\section*{Electron density against oxygen pressure in a Y-doped ZrO$_2$ capacitor dielectric}

I want the density $n$ of conduction electrons that oxygen vacancies supply to the dielectric of a memory-cell capacitor while the film is in equilibrium with oxygen gas. I compare an undoped ZrO$_2$ film with one that contains yttrium acceptors.

\subsection*{Premises and conventions}

All densities are numbers per volume. I write $v$ for the density of oxygen vacancies, $h$ for the density of holes and $A$ for the density of ionised acceptors. The gas enters through the dimensionless ratio $P=p/p^\circ$, where $p$ is the partial pressure of O$_2$ and $p^\circ$ is the standard pressure. My premises are these.

\begin{enumerate}
\item The film exchanges oxygen with an ideal gas at fixed temperature $T$ and pressure $p$ until equilibrium is reached.
\item Every vacancy is doubly ionised and has effective charge $+2q$, with $q$ the elementary charge. Every yttrium atom sits on a zirconium site and has effective charge $-q$. The cations do not move, so $A$ is fixed.
\item The region I describe is homogeneous and locally neutral.
\item Vacancies are distributed at random over $N_{\mathrm O}$ oxygen sites per volume, with $v\ll N_{\mathrm O}$. They interact neither with each other nor with the acceptors.
\item Electrons and holes are nondegenerate, with effective densities of states $N_c$ and $N_v$ and a band gap $E_g$.
\item The free energy $g$ defined below, and also $N_{\mathrm O}$, $N_c$, $N_v$ and $E_g$, are the same in the doped and the undoped film.
\end{enumerate}

Neutrality equates the negative and the positive charge:
\begin{equation}
n+A=2v+h. \label{neutral}
\end{equation}

\subsection*{The reduction constant from a free-energy minimum}

The reaction removes an oxygen atom from its site, leaves two electrons in the film and puts half an O$_2$ molecule into the gas:
\begin{equation}
\mathrm{O_O^{\times}}\;\rightleftharpoons\; \mathrm{V_O^{\bullet\bullet}}+2\,\mathrm{e'}+\tfrac12\,\mathrm{O_2}. \label{reaction}
\end{equation}
I define $g$ as the free energy of one such step when both electrons end at the conduction-band edge and the gas is at $p^\circ$. The configurational entropy of the vacancies and the entropy of the carriers are left out of $g$, because I count them separately.

For the gas, the chemical potential per molecule is its standard value plus $k_BT\ln P$. Half a molecule per vacancy therefore adds $\tfrac12 k_BT\ln P$ to $g$.

For the vacancies, I count the ways to choose $v$ sites out of $N_{\mathrm O}$ in unit volume. Stirling's formula gives
\begin{equation}
\ln\binom{N_{\mathrm O}}{v}\simeq N_{\mathrm O}\ln N_{\mathrm O}-v\ln v-(N_{\mathrm O}-v)\ln(N_{\mathrm O}-v)
\simeq -v\left[\ln\frac{v}{N_{\mathrm O}}-1\right], \label{config}
\end{equation}
where the last step uses $v\ll N_{\mathrm O}$. Multiplication by $-k_BT$ turns this into a free energy.

For the electrons, the chemical potential measured from the band edge is $k_BT\ln(n/N_c)$. Integration over the density from $0$ to $n$ gives
\begin{equation}
\int_0^n k_BT\ln\frac{n'}{N_c}\,dn'=k_BT\,n\left[\ln\frac{n}{N_c}-1\right]. \label{electrons}
\end{equation}
The holes give the same form with $h$ and $N_v$, and each electron-hole pair costs $E_g$ in addition.

The free energy per volume of film and exchanged gas is then, up to a constant,
\begin{align}
f(v,h)={}&v\left(g+\tfrac12 k_BT\ln P\right)+k_BT\,v\left[\ln\frac{v}{N_{\mathrm O}}-1\right]
+k_BT\,n\left[\ln\frac{n}{N_c}-1\right] \nonumber\\
&+hE_g+k_BT\,h\left[\ln\frac{h}{N_v}-1\right],
\qquad n=2v+h-A. \label{free}
\end{align}
The neutrality condition \eqref{neutral} has been used to eliminate $n$ as an independent variable.

I first vary $v$ at fixed $h$. Since $\partial n/\partial v=2$, the stationary point obeys
\begin{equation}
g+\tfrac12k_BT\ln P+k_BT\ln\frac{v}{N_{\mathrm O}}+2k_BT\ln\frac{n}{N_c}=0. \label{stationary}
\end{equation}
Division by $k_BT$ and exponentiation give the mass-action law
\begin{equation}
v\,n^2P^{1/2}=\kappa,\qquad \kappa=N_{\mathrm O}N_c^2\,e^{-g/k_BT}. \label{mass}
\end{equation}
With $P$ dimensionless, $\kappa$ has the dimension of a density cubed.

Next I vary $h$ at fixed $v$, where $\partial n/\partial h=1$:
\begin{equation}
E_g+k_BT\ln\frac{h}{N_v}+k_BT\ln\frac{n}{N_c}=0
\quad\Longrightarrow\quad
nh=n_i^2,\qquad n_i^2=N_cN_v\,e^{-E_g/k_BT}. \label{pairs}
\end{equation}

The stationary point is the minimum. The function $x\ln x$ is strictly convex for $x>0$. It enters $f$ with $x=v$, $x=h$ and $x=n$, and $n$ is linear in $v$ and $h$. Hence $f$ is strictly convex and has at most one stationary point.

That point exists. Insertion of \eqref{mass} and \eqref{pairs} into \eqref{neutral} gives one equation for $n$:
\begin{equation}
n+A=\frac{2\kappa}{n^2P^{1/2}}+\frac{n_i^2}{n}. \label{full}
\end{equation}
The left side rises with $n$ without bound. The right side falls from infinity to zero. The two sides therefore meet once.

\subsection*{The two pressure laws}

I now take $h\ll n+A$ and drop the hole term. Equation \eqref{full} becomes
\begin{equation}
n^2(n+A)=2\kappa\,P^{-1/2}. \label{cubic}
\end{equation}

\paragraph{Undoped film.} With $A=0$, neutrality reads $v=n/2$: each vacancy is balanced by two electrons. Equation \eqref{cubic} reduces to $n^3=2\kappa P^{-1/2}$, and its positive root, which I call $n_0$, is
\begin{equation}
\boxed{\,n_0=(2\kappa)^{1/3}P^{-1/6}\,} \label{undoped}
\end{equation}

\paragraph{Acceptor-controlled film.} With $n\ll A$, neutrality reads $v=A/2$: the vacancies balance the acceptors, and the pressure no longer sets their density at leading order. Equation \eqref{cubic} reduces to $n^2A=2\kappa P^{-1/2}$, and its positive root, which I call $n_A$, is
\begin{equation}
\boxed{\,n_A=\left(\frac{2\kappa}{A}\right)^{1/2}P^{-1/4}\,} \label{doped}
\end{equation}

The exponents differ because of what the vacancies do. In the undoped film a lower pressure raises $v$ and $n$ together, so the product $vn^2$ grows as $n^3$. In the acceptor-controlled film $v$ is held, so the same growth of the product falls on $n^2$ alone.

\subsection*{How one law passes into the other}

For $A>0$ I scale the density by $A$:
\begin{equation}
y=\frac nA,\qquad s=\frac{2\kappa}{A^3P^{1/2}},\qquad y^2(1+y)=s. \label{scaled}
\end{equation}
In these variables \eqref{doped} reads $y=s^{1/2}$ and \eqref{undoped} reads $y=s^{1/3}$.

Both limits follow from \eqref{scaled}. Since $y^2<s$, small $s$ forces small $y$, and then
\begin{equation}
\frac{y}{s^{1/2}}=(1+y)^{-1/2}\to1\qquad(s\to0). \label{small}
\end{equation}
Large $s$ forces large $y$, and then
\begin{equation}
\frac{y}{s^{1/3}}=\left(1+\frac1y\right)^{-1/3}\to1\qquad(s\to\infty). \label{large}
\end{equation}
Both ratios are below 1 at finite $s$, so the solution of \eqref{cubic} lies below both laws.

To get the local exponent I take the logarithmic differential of \eqref{scaled} at fixed $\kappa$ and $A$:
\begin{equation}
\left(2+\frac{y}{1+y}\right)d\ln y=d\ln s=-\tfrac12\,d\ln P. \label{differential}
\end{equation}
Solving for the exponent gives
\begin{equation}
\frac{d\ln n}{d\ln P}=-\frac{1+y}{2(2+3y)}. \label{slope}
\end{equation}
It tends to $-1/4$ for $y\to0$ and to $-1/6$ for $y\to\infty$, as the two laws require.

The laws cross where $s^{1/2}=s^{1/3}$, that is at $s=1$. The corresponding pressure is
\begin{equation}
p_*=p^\circ\,\frac{4\kappa^2}{A^6}. \label{cross}
\end{equation}
At $p_*$ both laws give $n=A$, while the root of $y^2(1+y)=1$ gives $n/A=$ 0.755. The local exponent there is −0.206. Since $s=(p_*/p)^{1/2}$, the acceptor-controlled law belongs to $p\gg p_*$.

The scaled electron density $n/A$ is plotted against $p/p_*$ at fixed $\kappa$ and $A$, with holes neglected, for the solution of \eqref{cubic} and for the two laws. The solution stays below both laws: it approaches the undoped law well below $p_*$ and the steeper acceptor-controlled law well above it.

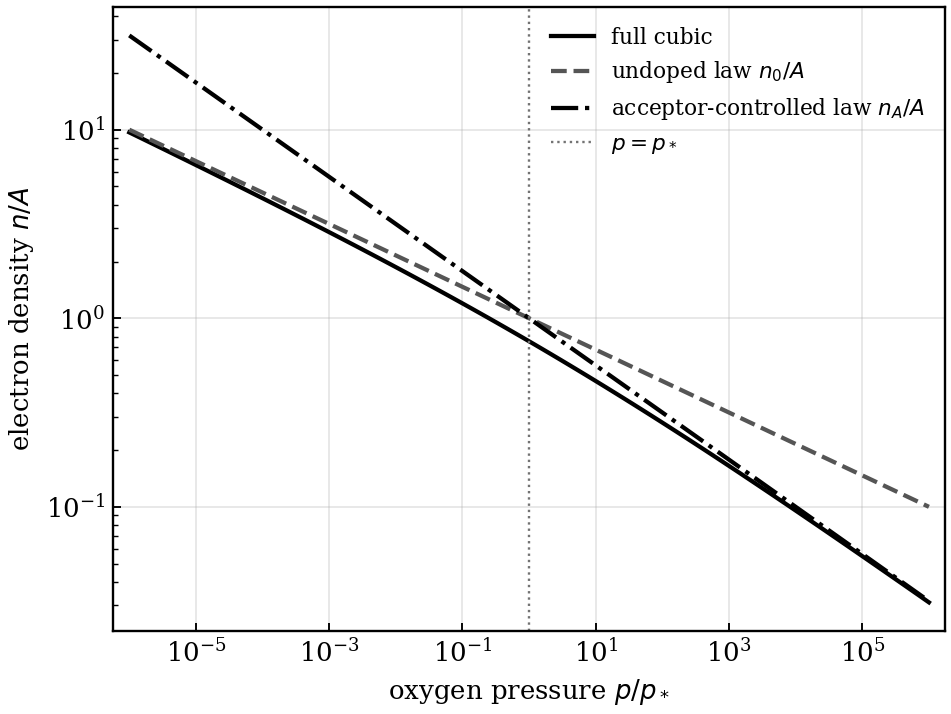

The ratio of the two laws at the same pressure is
\begin{equation}
\frac{n_A}{n_0}=s^{1/6}=\left(\frac{p_*}{p}\right)^{1/12}. \label{ratio}
\end{equation}
Above $p_*$ the acceptors thus lower the electron density. If the electron mobility $\mu$ is the same in both films, the electronic conductivity $q\mu n$ is lowered by the same ratio.

\subsection*{Corrections from the dropped terms}

I return to \eqref{full} to measure what the two laws omit. For the doped film I set $n=n_Au$ and divide by $A$:
\begin{equation}
1+ru=\frac1{u^2}+\frac{\eta}{u},\qquad r=\frac{n_A}{A},\qquad \eta=\frac{n_i^2}{n_AA}. \label{corrdoped}
\end{equation}
With $u=1+\delta$ and first order in the small quantities $r$, $\eta$ and $\delta$, this becomes $r=-2\delta+\eta$, so
\begin{equation}
\delta=\frac{\eta-r}{2}. \label{deltadoped}
\end{equation}
The electrons in the neutrality condition lower $n$ below the law, and the holes raise it.

For the undoped film I set $n=n_0u$ and divide by $n_0$:
\begin{equation}
u=\frac1{u^2}+\frac{\eta_0}{u},\qquad \eta_0=\frac{n_i^2}{n_0^2}. \label{corrundoped}
\end{equation}
To first order $\delta=-2\delta+\eta_0$, hence $\delta=\eta_0/3$.

\subsection*{Numerical illustration: a model film at 1000 K}

I take a model Y-doped ZrO$_2$ film equilibrated at 1000 K, with $p^\circ=$ 10⁵ Pa. All its material parameters are assumed:
\begin{itemize}
\item ionised acceptors, $A=$ 10²⁰ cm$^{-3}$;
\item oxygen sites, $N_{\mathrm O}=$ 5 × 10²² cm$^{-3}$;
\item effective densities of states, $N_c=$ 10²⁰ cm$^{-3}$ and $N_v=$ 10²⁰ cm$^{-3}$;
\item reduction free energy at this temperature, $g=$ 4 eV;
\item band gap, $E_g=$ 5 eV.
\end{itemize}
The numbers below are therefore results of the model.

Equation \eqref{mass} gives $\kappa=$ 3.47 × 10⁴² cm$^{-9}$, and \eqref{cross} gives $p_*=$ 4.81 × 10⁻³⁰ Pa. I choose two oxygen pressures, both above $p_*$, and evaluate \eqref{undoped} for the undoped film and \eqref{doped} for the doped one.

\begin{center}
\begin{tabular}{lll}
$p$ (Pa) & undoped, $n_0$ (cm$^{-3}$) & doped, $n_A$ (cm$^{-3}$)\\
\hline
2 × 10⁴ & 2.49 × 10¹⁴ & 3.94 × 10¹¹\\
2 × 10⁻⁴ & 5.37 × 10¹⁵ & 3.94 × 10¹³
\end{tabular}
\end{center}

The step from the higher to the lower pressure multiplies the electron density by 21.5 in the undoped film and by 100 in the doped film. The ratio $n_A/n_0$ is 0.00158 at the higher pressure and 0.00733 at the lower one. The doped film has fewer electrons at both pressures, but its density responds more strongly to the loss of oxygen.

The premises hold within the model. The vacancy fraction $v/N_{\mathrm O}$ in the doped film is 0.00100, and the largest ratio $n/N_c$ in the table is 5.4 × 10⁻⁵. For the doped film at the lower pressure, \eqref{deltadoped} gives a relative correction of −2.0 × 10⁻⁷. For the undoped film at the higher pressure, the hole correction $\eta_0/3$ is 3.4 × 10⁻¹⁵.